# Motional narrowing of spin dephasing during shuttling

## Problem

An electron spin is shuttled once, at constant speed, through an isotopically enriched Si/SiGe channel. The model includes dephasing by silicon-29 nuclear spins alone. They stay frozen during the pass.

| Quantity | Value | Status |
|---|---|---|
| silicon-29 fraction $p$ | 800 ppm | given |
| path length $L$ | 10000 nm | given |
| speed $v$ | 1 m/s | given |
| hyperfine coupling $A$ | 0.002 meV | assumed |
| effective number of lattice sites $N$ | 100000 | assumed |
| correlation length $l$ | 20 nm | assumed |

With the dot at $x$, lattice site $k$ carries the electron weight $w_k(x)$, where $\sum_k w_k=1$. A silicon-29 nucleus there, with spin projection $m_k=\pm\tfrac12$, shifts the angular precession frequency by $A w_k m_k/\hbar$. The overlap of two dot positions is modelled as

$$\sum_k w_k(x)\,w_k(x')=\frac{e^{-|x-x'|/l}}{N}.$$

Isotope placements and spin projections are independent from site to site, both projections are equally likely, and the total shift $\delta\omega(x)$ is treated as a Gaussian random function.

Find

1. the rms shift $s$;
2. the ensemble coherence $W=|\langle e^{-i\varphi}\rangle|$ after the pass, where $\varphi$ is the phase due to $\delta\omega$;
3. the coherence of a stationary electron after the same time;
4. the factor by which $-\ln W$ grows when $L$ doubles at fixed $v$.

## Solution

**1. Rms shift.** A site holds silicon-29 with probability $p$, and then $m_k^2=\tfrac14$. Its mean square projection is therefore $p/4$. Different sites are uncorrelated, so

$$\langle\delta\omega(x)\,\delta\omega(x')\rangle=s^2e^{-|x-x'|/l},\qquad s=\frac{A}{2\hbar}\sqrt{\frac{p}{N}}.$$

Here $A/2\hbar$ = 1.52 × 10⁹ s⁻¹ and $\sqrt{p/N}$ = 8.94 × 10⁻⁵, which gives $s$ = 1.36 × 10⁵ s⁻¹ (radians per second).

**2. Moving electron.** With $x=vt$, the phase is

$$\varphi=\int_0^{L/v}\delta\omega(vt)\,dt=\frac1v\int_0^L\delta\omega(x)\,dx.$$

Its mean is zero. In the double integral for its variance, the separation $d=|x-x'|$ has weight $2(L-d)$:

$$\langle\varphi^2\rangle=\frac{2s^2}{v^2}\int_0^L(L-d)\,e^{-d/l}\,dd=\frac{2s^2l^2}{v^2}\left(\frac Ll-1+e^{-L/l}\right).$$

For a Gaussian phase of zero mean, $\langle e^{-i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}$. Hence

$$W=e^{-\chi},\qquad \chi=\left(\frac{sl}{v}\right)^2\left(\frac Ll-1+e^{-L/l}\right).$$

The units of $sl/v$ are s⁻¹ · m / (m s⁻¹) = 1. Numerically, $sl/v$ = 0.00272 and $L/l$ = 500, so $\chi$ = 0.00369 and **$W$ = 0.9963**.

**3. Stationary electron.** The time is $T=L/v$ = 1.00 × 10⁻⁵ s. A fixed dot collects $\varphi=\delta\omega\,T$, with variance $s^2T^2$. Thus

$$W_0=e^{-\chi_0},\qquad \chi_0=\tfrac12(sT)^2.$$

With $sT$ = 1.36, this gives $\chi_0$ = 0.923 and **$W_0$ = 0.397**. Motion lowers the exponent by the factor $\chi_0/\chi$ = 251.

**4. Doubled path.** The ratio is

$$\frac{\chi(2L)}{\chi(L)}=\frac{2L/l-1+e^{-2L/l}}{L/l-1+e^{-L/l}},$$

which equals **2.002**. For the stationary electron, doubling the time multiplies $\chi_0$ by 4.

The two limits of $\chi$ explain the difference:

- For $L\ll l$, $\chi\to\tfrac12(sL/v)^2$. The electron sees one frequency throughout, and the exponent grows as $L^2$.
- For $L\gg l$, $\chi\to s^2lL/v^2=s^2lT/v$. The exponent grows as $L$ at fixed speed, and at fixed travel time it falls as $1/v$. This is motional narrowing.

The path length $L$ is varied on logarithmic axes, with $v$ = 1 m/s, $l$ = 20 nm and $s$ = 1.36 × 10⁵ s⁻¹ held fixed. On short paths the exponent $\chi$ of the moving electron follows that of the stationary one, $\chi_0$, and on long paths it bends over to the linear limit. The two limiting lines cross at $L=2l$ = 40 nm, and beyond it the gap between $\chi_0$ and $\chi$ keeps widening.

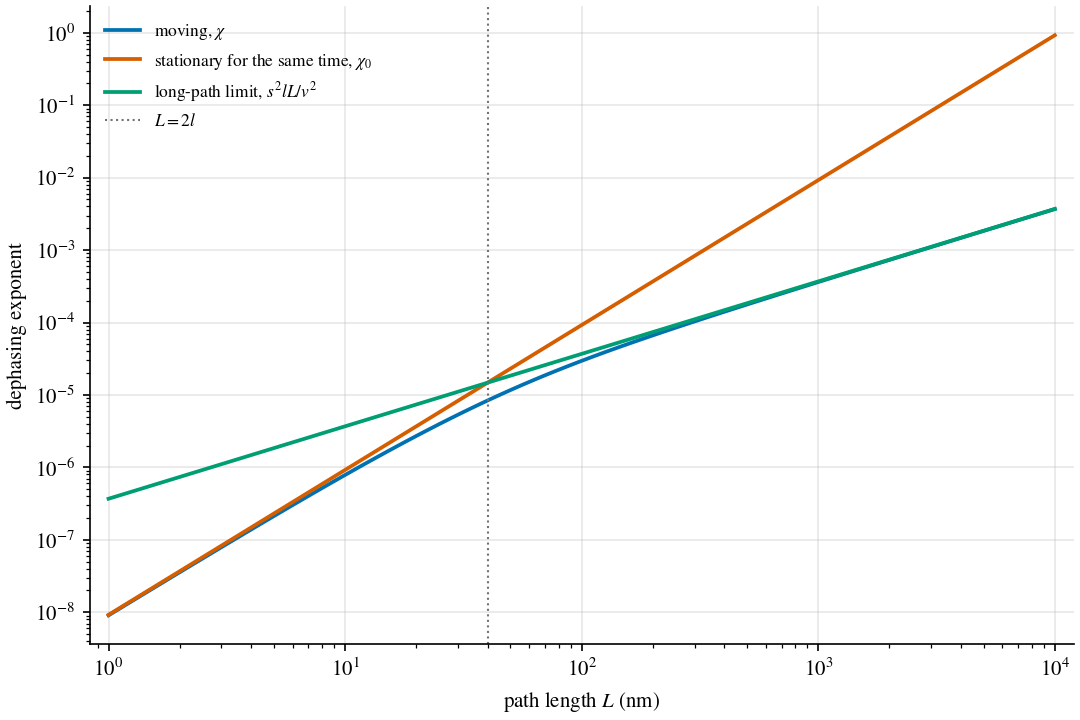

